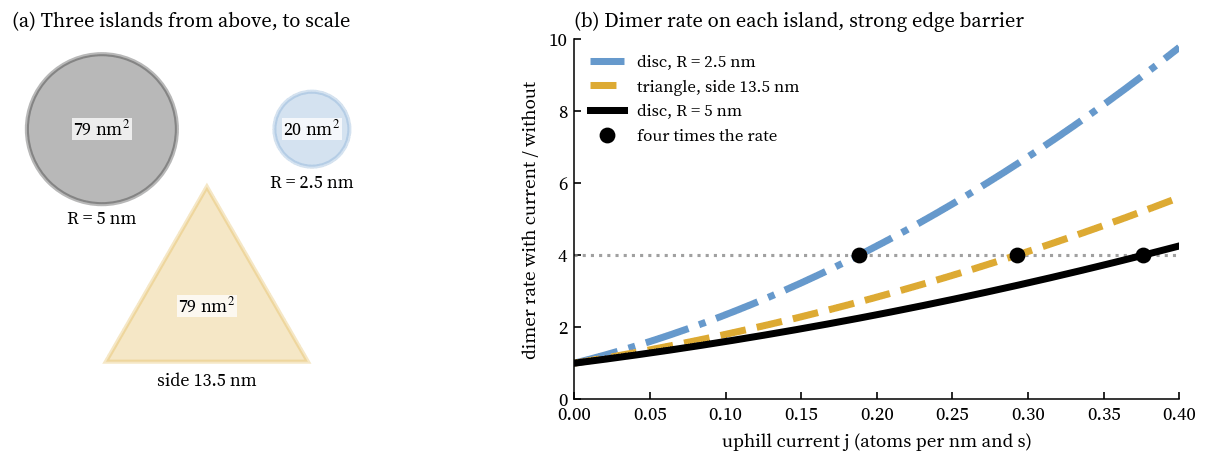

Each curve in panel (b) is normalised to the same island's own rate without uphill current, so all three start at 1. The model counts the first pair of adatoms to meet on top of an island. Atoms arrive by deposition, with flux $F$ over the area $S$, and by climbing, with current $j$ along the perimeter $L$.

**1. Start with the dots.** With a strong edge barrier, an atom wanders over the whole island before it leaves, so where it entered no longer matters. If adatoms on top are also rare, the dimer rate goes as the square of the total arrival rate, $FS+jL$. Four times the rate therefore means twice the supply: at each dot, climbing delivers as many atoms as deposition. This happens at

$$j_4=\frac{FS}{L}.$$

**2. Compare dots horizontally.** Go from the black solid curve to the blue dash-dotted one. Halving the radius doubles $L/S$, and the dot moves to half the current. Now compare black with yellow. These islands have equal areas, so the longer perimeter needs the smaller current: the black dot's current divided by the yellow dot's equals the triangle's perimeter divided by the disc's. Read off the currents, then check their ratio against the outlines in panel (a): $3\times13.5$ nm for the triangle, $2\pi\times5$ nm for the disc. Both ratios are about 1.29.

**3. Extract the flux.** No axis shows $F$, but any dot gives it. For the large disc, $L/S=2/R=0.40$ nm⁻¹. Multiply this by the current at the black dot and you get $F\approx0.15$ atoms per nm² and s.

**4. Draw a curve for a new island.** Take a rectangle of 4 nm × 20 nm, with nearly the area of the large disc. Its perimeter is 48 nm and its area 80 nm², so $L/S=0.60$ nm⁻¹ and $j_4\approx0.15/0.60=0.25$ atoms per nm and s. Its dot belongs between the blue and yellow ones. The whole curve follows from

$$\frac{\omega(j)}{\omega(0)}=\left(1+\frac{j}{j_4}\right)^2,$$

where $\omega$ is the dimer rate. At the right edge of the plot this gives $(1+0.40/0.25)^2\approx6.8$, again between blue and yellow.

**5. Convert back before ranking islands.** Without current, a disc's dimer rate grows as $R^5$: four powers from the squared area, one from the residence time. The large disc thus starts with 32 times the rate of the small one. At the right edge, the curve heights turn this into $32\times4.3/9.8\approx14$. The lowest curve still belongs to the disc that forms dimers faster.

The same recipe serves other compact shapes, as long as mixing is fast and adatoms are rare. The currents here are what-if inputs: rough estimates of thermal climbing on clean Pt(111) are more than a hundred times smaller than 0.2 atoms per nm and s.